# Centre potential of a fully depleted rectangular gate-all-around body

## Statement

A semiconductor body has the cross-section $|x|\le W/2$, $|y|\le H/2$. SI units are used, and $q>0$ is the elementary charge. There are four premises.

1. Nothing varies along the channel, so the electrostatic potential $\psi$ is a function of $x$ and $y$.
2. The permittivity $\varepsilon_s=\varepsilon_r\varepsilon_0$ of the body is a constant scalar.
3. The body is fully depleted. It holds no mobile carriers, and its ionised acceptors form a uniform, continuous density $N$, so the charge density is $-qN$.
4. All four faces are at one potential $\psi_s$. This is the potential of the semiconductor surface itself, on the inner side of the gate dielectric.

Define the drop from the surface as $u=\psi_s-\psi$. Poisson's equation $\nabla^2\psi=qN/\varepsilon_s$ then becomes

$$\nabla^2u=-g,\qquad g=\frac{qN}{\varepsilon_s},\qquad u=0\ \text{on the boundary}.\tag{1}$$

For ionised donors $g$, and with it $u$, changes sign. The difference of two solutions of (1) is harmonic and zero on the boundary, so it vanishes by the maximum principle: the solution is unique.

Throughout, $n=2k+1$, and $\sum_k$ runs over $k=0,1,2,\dots$

**Result.** The drop at the centre, $u_0=u(0,0)$, is

$$u_0=\frac{qNW^2}{8\varepsilon_s}\,F\!\left(\frac HW\right),\tag{2}$$

with the shape factor

$$F(r)=1-\frac{32}{\pi^3}\sum_k\frac{(-1)^k}{(2k+1)^3}\,\operatorname{sech}\frac{(2k+1)\pi r}{2}.\tag{3}$$

The prefactor $qNW^2/(8\varepsilon_s)$ is the double-gate value, the mid-plane drop of an infinite slab of thickness $W$ with both faces at $\psi_s$.

**Corollaries.**

**(a) Exchange of the sides.** The shape factor obeys $F(r)=r^2F(1/r)$, so the centre drop can also be written

$$u_0=\frac{qNH^2}{8\varepsilon_s}\,F\!\left(\frac WH\right).\tag{4}$$

**(b) Truncation.** The partial sums of (3) lie alternately below and above $F$. Each differs from $F$ by less than the first omitted term.

**(c) Double-gate limit.** For every $r>0$,

$$0<1-F(r)<\frac{32}{\pi^3}\operatorname{sech}\frac{\pi r}{2}.\tag{5}$$

Hence $u_0$ tends from below to $qNW^2/(8\varepsilon_s)$ as $H/W\to\infty$, and to $qNH^2/(8\varepsilon_s)$ as $W/H\to\infty$. The relative deficit $1-F(r)$ is less than a chosen fraction $\delta<1$ whenever

$$r\ge r_\delta=\frac2\pi\operatorname{arcosh}\frac{32}{\pi^3\delta}.\tag{6}$$

**(d) Position of the extremum.** The centre drop is the largest drop in the cross-section.

**(e) Sensitivity to the dimensions.** With $\lambda=W/H$ and at fixed $N$,

$$S_W=\frac{\partial\ln u_0}{\partial\ln W}=\frac{\lambda F'(\lambda)}{F(\lambda)},\qquad S_H=\frac{\partial\ln u_0}{\partial\ln H}=2-S_W,\tag{7}$$

where

$$F'(\lambda)=\frac{16}{\pi^2}\sum_k\frac{(-1)^k}{n^2}\operatorname{sech}\frac{n\pi\lambda}{2}\tanh\frac{n\pi\lambda}{2}.\tag{8}$$

## Values for a silicon nanosheet

Take a sheet of width $W$ = 30 nm and thickness $H$ = 6 nm. The static dielectric constant of silicon is $\varepsilon_r$ = 11.7 (compiled value, Ioffe Institute). The acceptor density is an assumed parameter, $N$ = 10¹⁸ cm⁻³, so the voltages below are those of the model defined by premises 1 to 4. They are proportional to $N$.

The source term is $g$ = 1.55 mV/nm². The double-gate value for the thickness is $gH^2/8$ = 6.960 mV, and the shape factor is $F(W/H)$ = 0.99920. Equation (4) gives

$u_0$ = 6.954 mV.

The two narrow faces thus lower the centre drop by the fraction 8.01 × 10⁻⁴ of the double-gate value.

Equation (2) gives the same drop from the prefactor $gW^2/8$ = 174.0 mV and the factor $F(H/W)$ = 0.03997. Keeping one, two, three and four terms of the sum in this form yields 2.93 mV, 7.43 mV, 6.86 mV and 6.98 mV, which bracket $u_0$ as (b) states. In the form (4), a single term leaves an error in $F$ of less than 4.5 × 10⁻¹².

The table varies the width at the fixed thickness of 6 nm.

| $W/H$ | $W$ (nm) | $F(W/H)$ | $1-F$ | Upper bound (5) | $u_0$ (mV) |
|---|---|---|---|---|---|
| 1 | 6 | 0.5894 | 0.411 | 0.411 | 4.10 |
| 2 | 12 | 0.9110 | 0.0890 | 0.0890 | 6.34 |
| 3 | 18 | 0.9815 | 0.0185 | 0.0185 | 6.83 |
| 5 | 30 | 0.9992 | 8.01 × 10⁻⁴ | 8.01 × 10⁻⁴ | 6.95 |

For $\delta$ = 0.01, equation (6) gives $r_\delta$ = 3.39, which at this thickness is a width of 20.4 nm. The sheet is wider than that. Its sensitivities are $S_H$ = 1.994 and $S_W$ = 0.0063. A small relative change of the width therefore moves $u_0$ by less than one hundredth of what the same relative change of the thickness does.

The centre drop follows $gW^2/8$ in a narrow body and levels off at $gH^2/8$ in a wide one, as the logarithmic plot of $u_0$ against $W$ shows for $H$ = 6 nm and $N$ = 10¹⁸ cm⁻³. It stays below both double-gate values, and for the square section, where they cross, it is 0.589 times their common value. To the right of the mark at $W=r_\delta H$ = 20.4 nm, it falls short of $gH^2/8$ by less than the fraction $\delta$ = 0.01.

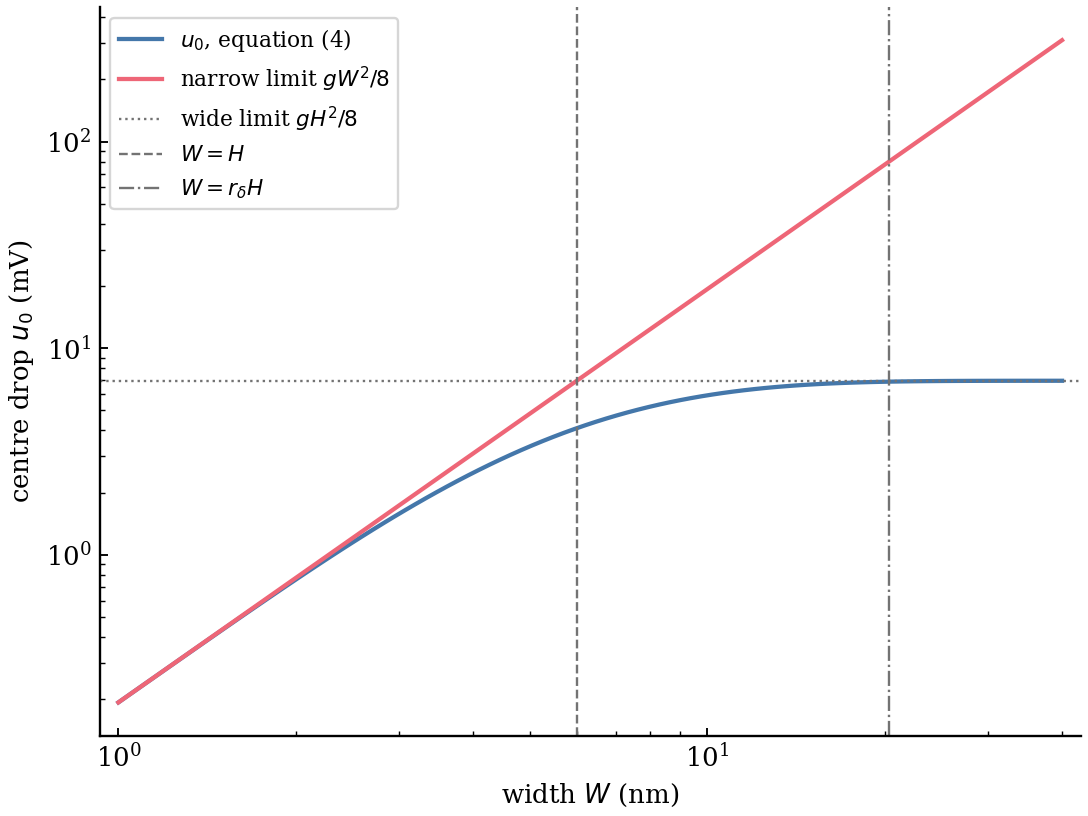

## First derivation: slab solution and separation of variables

The method is to satisfy the source term with a function of $x$ alone, and then to subtract a harmonic function that restores the boundary values.

**Step 1. The slab solution.** The parabola

$$u_p(x)=\frac g2\left(\frac{W^2}{4}-x^2\right)\tag{9}$$

obeys $u_p''=-g$ and vanishes at $x=\pm W/2$. It solves the double-gate problem, and its mid-plane value is $gW^2/8$. Write $u=u_p-v$. By (1), the correction $v$ must satisfy

$$\nabla^2v=0,\qquad v(\pm W/2,y)=0,\qquad v(x,\pm H/2)=u_p(x).$$

**Step 2. Separation.** These conditions are even in $x$ and in $y$, so we seek even products $X(x)Y(y)$. Laplace's equation splits into $X''=-\kappa^2X$ and $Y''=\kappa^2Y$, whose even solutions are $\cos\kappa x$ and $\cosh\kappa y$. The condition $X(\pm W/2)=0$ selects $\kappa_n=n\pi/W$ with $n$ odd. Scaling each product so that its $y$ factor is 1 on the faces $y=\pm H/2$ gives

$$v(x,y)=\sum_k b_n\cos(\kappa_nx)\,\frac{\cosh\kappa_ny}{\cosh(\kappa_nH/2)}.\tag{10}$$

**Step 3. The coefficients.** On $y=\pm H/2$ the series must equal $u_p$. The functions $\cos\kappa_nx$ are orthogonal on $|x|\le W/2$, the square of each integrates to $W/2$, and they are complete among the even functions on that interval. Therefore

$$b_n=\frac2W\int_{-W/2}^{W/2}u_p(x)\cos\kappa_nx\,dx .$$

Integrate by parts twice. The end terms vanish because $u_p$ and $\cos\kappa_nx$ are both zero at $x=\pm W/2$. With $\sin(n\pi/2)=(-1)^k$,

$$\int_{-W/2}^{W/2}u_p\cos\kappa_nx\,dx=-\frac1{\kappa_n^2}\int_{-W/2}^{W/2}u_p''\cos\kappa_nx\,dx=\frac{g}{\kappa_n^2}\,\frac{2(-1)^k}{\kappa_n}.$$

It follows that

$$b_n=\frac{4gW^2}{\pi^3}\,\frac{(-1)^k}{n^3}.\tag{11}$$

**Step 4. Convergence.** On the closed rectangle each term of (10) is bounded by $|b_n|\propto n^{-3}$, and its first derivatives are bounded by $\kappa_n|b_n|\propto n^{-2}$. By the Weierstrass test, $v$ and its gradient are continuous up to the boundary. The series vanishes on $x=\pm W/2$ term by term. On $y=\pm H/2$ it is the uniformly convergent Fourier series of $u_p$, and so equals $u_p$.

Inside the rectangle the ratio of hyperbolic cosines is at most $2\exp[-\kappa_n(H/2-|y|)]$. This exponential decay permits two differentiations term by term, so $v$ is harmonic. The function $u_p-v$ thus meets every condition of (1), and by uniqueness

$$u(x,y)=\frac g2\left(\frac{W^2}{4}-x^2\right)-\frac{4gW^2}{\pi^3}\sum_k\frac{(-1)^k}{n^3}\cos\frac{n\pi x}{W}\,\frac{\cosh(n\pi y/W)}{\cosh(n\pi H/2W)}.\tag{12}$$

**Step 5. The centre.** At $x=y=0$,

$$u_0=\frac{gW^2}{8}-\frac{4gW^2}{\pi^3}\sum_k\frac{(-1)^k}{n^3}\operatorname{sech}\frac{n\pi H}{2W}.$$

Taking out the factor $gW^2/8$ gives (2) and (3). ∎

## Second derivation: reciprocity, conformal mapping and images

The method is to find the potential of a single line charge at the centre of the empty, grounded rectangle, and to integrate it over the cross-section.

**Step 1. Reciprocity.** Let $G(x,y)$ vanish on the boundary and obey $\nabla^2G=-\delta(x)\delta(y)$, where $\delta(x)$ is the Dirac function. Suppose that (1) has a solution whose gradient is continuous up to the boundary. Green's second identity, with $\nu$ the outward normal, reads

$$\iint\left(u\nabla^2G-G\nabla^2u\right)dx\,dy=\oint\left(u\,\frac{\partial G}{\partial\nu}-G\,\frac{\partial u}{\partial\nu}\right)dl .$$

The right side is zero because both functions vanish on the boundary. The left side is $-u_0+g\iint G\,dx\,dy$. Hence

$$u_0=g\iint_{\text{rectangle}}G\,dx\,dy .\tag{13}$$

**Step 2. A line charge in a strip.** First remove the faces $y=\pm H/2$. Put $z=x+iy$, $\xi=\pi x/W$ and $\eta=\pi y/W$, and consider the map $w=\tan(\pi z/2W)$, for which

$$|w|^2=\frac{\cosh\eta-\cos\xi}{\cosh\eta+\cos\xi}.$$

In the strip $|x|\le W/2$ the function $w$ is analytic and has a single, simple zero at the origin. Its modulus is less than 1 inside the strip and equals 1 on the edges, where $\cos\xi=0$. The function

$$G_s(x,y)=-\frac1{2\pi}\ln|w|=\frac1{4\pi}\ln\frac{\cosh\eta+\cos\xi}{\cosh\eta-\cos\xi}\tag{14}$$

is therefore harmonic away from the origin and zero on the edges. Near the origin it behaves as $-(2\pi)^{-1}\ln|z|$ plus a constant, which is the singularity of a unit line source. It is even in $y$ and decays as $e^{-|\eta|}$.

With $t=e^{-|\eta|}$ one has $\cosh\eta\pm\cos\xi=|1\pm te^{i\xi}|^2/(2t)$. For $y\ne0$, the power series of the logarithm then gives

$$G_s=\frac1{2\pi}\operatorname{Re}\ln\frac{1+te^{i\xi}}{1-te^{i\xi}}=\frac1\pi\sum_k\frac{e^{-n|\eta|}\cos n\xi}{n}.\tag{15}$$

**Step 3. Images.** Restore the two faces by placing sources of alternating sign at $y=mH$, for all integers $m$:

$$G(x,y)=\sum_{m=-\infty}^{\infty}(-1)^m\,G_s(x,y-mH).\tag{16}$$

The sum converges geometrically because $G_s$ decays exponentially. Each term vanishes on $x=\pm W/2$. On $y=H/2$ the terms $m$ and $1-m$ cancel, since $G_s$ is even in $y$. On $y=-H/2$ the terms $m$ and $-1-m$ cancel. The source $m=0$ lies inside the rectangle and all the others lie outside, so (16) is the function required in Step 1.

**Step 4. Integration over the cross-section.** At fixed $y\neq0$ the series (15) converges uniformly in $x$. The integral of $\cos n\xi$ across the strip is $2W(-1)^k/(n\pi)$, so

$$\int_{-W/2}^{W/2}G_s\,dx=\frac{2W}{\pi^2}\sum_k\frac{(-1)^k}{n^2}\,e^{-n\pi|y|/W}.$$

Let $T(s)$ be the integral of $G_s$ over the part of the strip with $y>s$, where $s\ge0$. The integrated series converges absolutely, so termwise integration is allowed:

$$T(s)=\frac{2W^2}{\pi^3}\sum_k\frac{(-1)^k}{n^3}\,e^{-n\pi s/W}.\tag{17}$$

The central source contributes $2[T(0)-T(H/2)]$ to the integral in (13). For $m\ge1$, the images $m$ and $-m$ each contribute

$$(-1)^m\left[T\!\left((m-\tfrac12)H\right)-T\!\left((m+\tfrac12)H\right)\right].$$

Collecting the terms with equal arguments gives

$$\iint G\,dx\,dy=2T(0)-4\sum_{m=0}^\infty(-1)^m\,T\!\left((m+\tfrac12)H\right).\tag{18}$$

Insert (17) and write $a=\pi H/(2W)$. The double series converges absolutely, so the sum over $m$ may be done first. It is geometric:

$$\sum_{m=0}^\infty(-1)^me^{-(2m+1)na}=\frac{e^{-na}}{1+e^{-2na}}=\frac12\operatorname{sech}na .$$

Equations (13) and (18) now give

$$u_0=\frac{4gW^2}{\pi^3}\left[B-\sum_k\frac{(-1)^k}{n^3}\operatorname{sech}na\right],\qquad B=\sum_k\frac{(-1)^k}{n^3}.\tag{19}$$

**Step 5. The constant.** Integrate $f(\zeta)=1/(\zeta^3\cos\pi\zeta)$ around the square with corners $(\pm1\pm i)M$, where $M$ is a positive integer. On this contour $|\cos\pi\zeta|\ge1$ and $|\zeta|\ge M$. The integral is therefore at most $8/M^2$ in modulus and tends to zero as $M\to\infty$.

From $1/\cos\pi\zeta=1+\pi^2\zeta^2/2+\dots$, the residue at the origin is $\pi^2/2$. The simple poles at $\zeta=\pm n/2$ each have the residue $-8(-1)^k/(\pi n^3)$. By the residue theorem,

$$\frac{\pi^2}{2}-\frac{16}{\pi}B=0,\qquad\text{so}\qquad B=\frac{\pi^3}{32}.\tag{20}$$

The first term of (19) is thus $gW^2/8$, and (19) becomes (2) with (3). ∎

## Proof of the corollaries

**(a)** Problem (1) is unchanged when $x$ and $W$ are exchanged with $y$ and $H$. The exchange leaves the centre in place, so uniqueness gives $W^2F(H/W)=H^2F(W/H)$.

**(b)** For $r>0$ the quantities $n^{-3}\operatorname{sech}(n\pi r/2)$ decrease strictly to zero as $n$ grows. The claim is then Leibniz's criterion for alternating series.

**(c)** By the same criterion the sum in (3) lies strictly between zero and its first term, which is (5). The upper bound decreases to zero as $r$ grows, and setting it equal to $\delta$ gives (6).

**(d)** Since $\nabla^2u<0$ and $u=0$ on the boundary, the minimum principle gives $u\ge0$. Since $g$ is constant, $\partial u/\partial y$ is harmonic, and by Step 4 of the first derivation it is continuous up to the boundary. In the upper half of the rectangle it vanishes on $y=0$ by symmetry and on $x=\pm W/2$ by the boundary condition. On $y=H/2$ it is not positive, because $u$ falls to zero there. The maximum principle gives $\partial u/\partial y\le0$ for $y\ge0$. Exchanging the axes gives $\partial u/\partial x\le0$ for $x\ge0$. As $u$ is even in both coordinates, $u(x,y)\le u(x,0)\le u_0$.

**(e)** Equation (4) gives $\ln u_0=2\ln H+\ln F(W/H)+\text{const}$, and differentiating yields (7). Equation (8) is the termwise derivative of (3), which converges uniformly on every range of $\lambda$ bounded away from zero.

## What each route assumes

Both routes rest on premises 1 to 4 and hold for all positive $W$ and $H$. They use those premises at different points.

| | Separation of variables | Reciprocity and images |
|---|---|---|
| Translation invariance and constant permittivity | Make the correction $v$ a harmonic function of two variables | Allow the line-source potential to be the real part of an analytic function |
| Uniform charge | Gives the parabola (9) at the outset | Takes $g$ out of the integral (13) |
| Equipotential surface | Fixes the wavenumbers $\kappa_n$ and the boundary values of $v$ | Removes the boundary integral in Green's identity |
| Rectangular shape | Puts each face on a coordinate line | Lets repeated reflections of the body tile the strip |
| Theorems used | Completeness of the cosines, Weierstrass test, maximum principle | Green's identity, power series of the logarithm, residue theorem |
| Origin of $gW^2/8$ | Mid-plane value of the slab solution | The sum $B=\pi^3/32$ |
| What is obtained | The drop (12) at every point | The centre drop and its weight function $G$ |

**The first route** takes the completeness of the cosines as known. It does not assume that a solution exists, since it constructs one and verifies it. It needs no value of $B$: evaluating (10) at $x=0$, $y=H/2$ gives $\sum_kb_n=gW^2/8$, which with (11) reproduces (20).

Its splitting into a particular solution and a harmonic part also isolates the role of premise 4. Let the surface potential instead vary continuously around the perimeter between $\psi_{\min}$ and $\psi_{\max}$. Then $\psi=\psi_h-u$, where $u$ is still (12) and $\psi_h$ is the harmonic function with those boundary values. By the maximum principle,

$$\psi_{\min}-u_0\le\psi(0,0)\le\psi_{\max}-u_0 .$$

**The second route** assumes that a solution exists and is regular enough for Green's identity. It uses neither orthogonality nor completeness, because the cosines in (15) come from the power series of a function known in closed form. It takes no result from the first route.

The function $G$ is built without reference to the doping, which isolates the role of uniformity in premise 3. For a smooth density $N(x,y)$, Step 1 gives

$$u_0=\frac{q}{\varepsilon_s}\iint N(x,y)\,G(x,y)\,dx\,dy .$$

The weight $G$ is positive near the source and zero on the boundary, so it is non-negative throughout by the minimum principle. If $N_{\min}\le N(x,y)\le N_{\max}$, the centre drop therefore lies between the values of (2) for $N_{\min}$ and for $N_{\max}$.